# How does the minimum splitting of two veering string modes scale?

I treat the out-of-plane and in-plane modes of a silicon nitride string as two linearly coupled oscillators and tune them through each other with a dc voltage. Is the minimum splitting $k_c/(\omega_0\sqrt{m_1m_2})$? What happens when coupling, detuning or damping is small or large, and where are the crossovers?

## Answer

Your expression is the leading term for weak coupling without damping.

### Model and dimensions

Take modal masses $m_i$ and the potential energy $\tfrac12k_1x_1^2+\tfrac12k_2x_2^2+k_cx_1x_2$. The uncoupled angular frequencies are defined by $\omega_i^2=k_i/m_i$. Reversing $x_2$ flips the sign of $k_c$, so choose $k_c>0$. In the coordinates $\sqrt{m_i}\,x_i$ the stiffness matrix has diagonal entries $\omega_i^2$ and off-diagonal entry $g=k_c/\sqrt{m_1m_2}$. Its eigenvalues are

$$\omega_\pm^2=\frac{\omega_1^2+\omega_2^2}{2}\pm\sqrt{\left(\frac{\omega_1^2-\omega_2^2}{2}\right)^2+g^2}.$$

Let the voltage add $c_iV^2$ to $\omega_i^2$, with $c_1\ne c_2$, and leave $k_c$ unchanged. The uncoupled frequencies cross at $\omega_0$ when $V=V_0$.

All matrix entries have the dimension of frequency squared, so the gap $\Delta=\omega_+-\omega_-$ is $\omega_0$ times a function of three pure numbers:

$$\epsilon=\frac{g}{\omega_0^2},\qquad \delta=\frac{(c_1-c_2)(V^2-V_0^2)}{2\omega_0^2},\qquad r=\frac{c_1+c_2}{c_1-c_2}.$$

They measure coupling, detuning and drift of the mean:

$$\omega_\pm^2/\omega_0^2=1+r\delta\pm\sqrt{\delta^2+\epsilon^2}.\tag{1}$$

### Coupling

At the crossing, $\Delta=\omega_0\left(\sqrt{1+\epsilon}-\sqrt{1-\epsilon}\right)$.

- For $\epsilon\ll1$, $\Delta=\Delta_w(1+\epsilon^2/8+\dots)$, where
$$\Delta_w=\omega_0\epsilon=\frac{k_c}{\omega_0\sqrt{m_1m_2}}.$$
- For $\epsilon\to1$, $\Delta/\omega_0=\sqrt2-\sqrt{1-\epsilon}+O(1-\epsilon)$.

The excess over $\Delta_w$ reaches 1% at $\epsilon$ = 0.278. Beyond $\epsilon=1$, $\omega_-^2$ is negative and the equilibrium is unstable, so take $\epsilon<1$.

### Detuning

With $z=\delta/\epsilon$, equation (1) gives $\omega_+^2-\omega_-^2=2g\sqrt{1+z^2}$. The upper eigenvector is proportional to $(z+\sqrt{1+z^2},\,1)$, so the minority coordinate carries the kinetic-energy fraction

$$P=\frac12\left(1-\frac{|z|}{\sqrt{1+z^2}}\right).$$

- For $|z|\ll1$, $\omega_+^2-\omega_-^2\simeq2g(1+z^2/2)$ and $P\simeq(1-|z|)/2$.
- For $|z|\gg1$, the squared frequencies move outward from their uncoupled values by $\frac{g}{2|z|}\left(1-\frac{1}{4z^2}+\dots\right)$, and $P\simeq1/(4z^2)$.

The crossover $|z|=1$ lies at $V^2=V_0^2\pm2g/|c_1-c_2|$.

### Drift of the mean

The squared frequencies are closest at the crossing, but $\Delta$ also depends on $\omega_++\omega_-$. Put $y=\Delta^2/\omega_0^2$. Then $(\omega_++\omega_-)^2=\omega_0^2[4(1+r\delta)-y]$, and (1) gives $y[4(1+r\delta)-y]=4(\delta^2+\epsilon^2)$. Completing the square,

$$\left(\delta-\frac{ry}{2}\right)^2=y-\frac{1-r^2}{4}y^2-\epsilon^2.$$

The right side cannot be negative, so its smallest positive zero fixes the minimum:

$$\boxed{\Delta_{\min}=\Delta_w\sqrt{\frac{2}{1+\sqrt{1-(1-r^2)\epsilon^2}}}}$$

It lies at $\delta=r\Delta_{\min}^2/(2\omega_0^2)$, provided the voltage can reach that detuning.

- For $r=0$ (equal and opposite tuning), the minimum is at the crossing.
- For $|r|=1$ (one mode tuned), $\Delta_{\min}=\Delta_w$ at every $\epsilon<1$.
- For $\epsilon\ll1$ and $|r|\epsilon\ll1$, $\Delta_{\min}\simeq\Delta_w[1+(1-r^2)\epsilon^2/8]$.
- For $|r|\epsilon\gg1$ (nearly parallel tuning), $\Delta_{\min}\simeq\omega_0\sqrt{2\epsilon/|r|}\,[1-1/(2|r|\epsilon)]$.

The scaling thus changes from $k_c$ to $\sqrt{k_c}$, and the two leading forms meet at $|r|\epsilon=2$.

The coupling $\epsilon$ is varied in the logarithmic plot of $\Delta_{\min}/\omega_0$, without damping and with nearly parallel tuning fixed at $|r|$ = 100. The full result follows $\Delta_w/\omega_0=\epsilon$ at weak coupling, then bends over near $|r|\epsilon=2$ and approaches $\sqrt{2\epsilon/|r|}$ from below. With only one mode tuned, it would stay on the line $\Delta_w/\omega_0$ throughout.

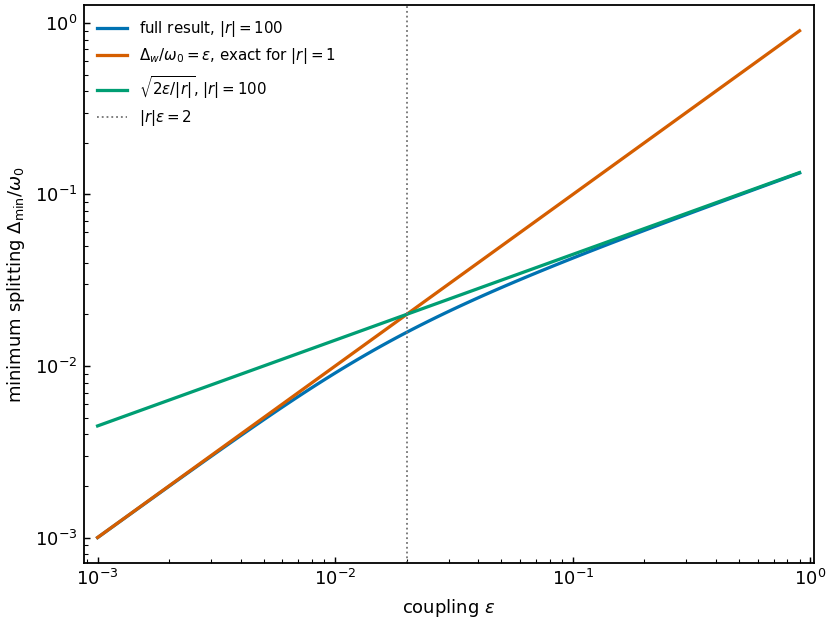

### Damping

Add forces $-m_i\gamma_i\dot x_i$. At the crossing, motion proportional to $e^{pt}$ requires

$$(p^2+\gamma_1p+\omega_0^2)(p^2+\gamma_2p+\omega_0^2)=g^2.$$

For $\epsilon\ll1$ and $\gamma_i\ll\omega_0$, set $p=i\omega_0+q$ and keep the lowest order: $(q+\gamma_1/2)(q+\gamma_2/2)=-\Delta_w^2/4$. Hence

$$q=-\frac{\gamma_1+\gamma_2}{4}\pm\frac{i\Delta_w}{2}\sqrt{1-\mu^2},\qquad \mu=\frac{|\gamma_1-\gamma_2|}{2\Delta_w}.$$

- For $\mu\ll1$, the gap is $\Delta_w(1-\mu^2/2+\dots)$.
- At $\mu=1$, it closes to this order.
- For $\mu\gg1$, the decay rates split instead, and the slower energy decay rate $-2\,\mathrm{Re}\,q$ is approximately $\min(\gamma_1,\gamma_2)+\Delta_w^2/|\gamma_1-\gamma_2|$.

### Numbers for a model string

Represent the nitride string by a pinned Euler–Bernoulli beam under tension. All these parameters are assumed, so the results are the model's:

- length $L$ = 50 µm, thickness $t_1$ = 100 nm, width $t_2$ = 250 nm;
- density $\rho$ = 3000 kg/m³, stress $\sigma$ = 1 GPa, Young's modulus $E$ = 250 GPa;
- tuning coefficients $m_1c_1$ = 8 × 10⁻⁵ and $m_2c_2$ = -2 × 10⁻⁵, in N/(m V²);
- coupling $k_c$ = 0.001 N/m;
- quality factors $\omega_0/\gamma_1$ = 100000 and $\omega_0/\gamma_2$ = 50000.

Mode 1 moves out of plane and mode 2 in plane. Both have a half-sine shape, with $x_i$ the midpoint displacement, so

$$m_1=m_2=\frac{\rho t_1t_2L}{2},\qquad \omega_i^2\big|_{V=0}=\frac{\pi^2}{\rho L^2}\left(\sigma+\frac{\pi^2Et_i^2}{12L^2}\right).$$

| Quantity | Value |
|---|---|
| Crossing voltage $V_0$ | 10.3 V |
| Crossing frequency $\omega_0/2\pi$ | 5.79 MHz |
| $\epsilon$ | 4.04 × 10⁻⁴ |
| $r$ | 0.60 |
| $\mu$ | 0.0124 |
| Gap $\Delta_w/2\pi$ | 2.33 kHz |
| Mixing window $\lvert z\rvert<1$ | 9.30 to 11.2 V |
| Offset of the undamped minimum from $V_0$ | 0.117 mV |
| Relative correction $(1-r^2)\epsilon^2/8$ | 1.3 × 10⁻⁸ |
| Relative reduction $\mu^2/2$ | 7.7 × 10⁻⁵ |

Damping gives the larger correction. With the other parameters fixed, the gap at the crossing closes at $k_c$ = 1.24 × 10⁻⁵ N/m, and stability there ends at 2.48 N/m.

Keeping the tension term alone in $\omega_0$ gives

$$\Delta_w=\frac{2k_c}{\pi t_1t_2\sqrt{\rho\sigma}},\qquad \epsilon=\frac{2k_cL}{\pi^2\sigma t_1t_2},$$

or $\Delta_w/2\pi$ = 2.34 kHz. In this limit, at fixed $k_c$, the gap is independent of length and falls inversely with the cross-section and with $\sqrt\sigma$.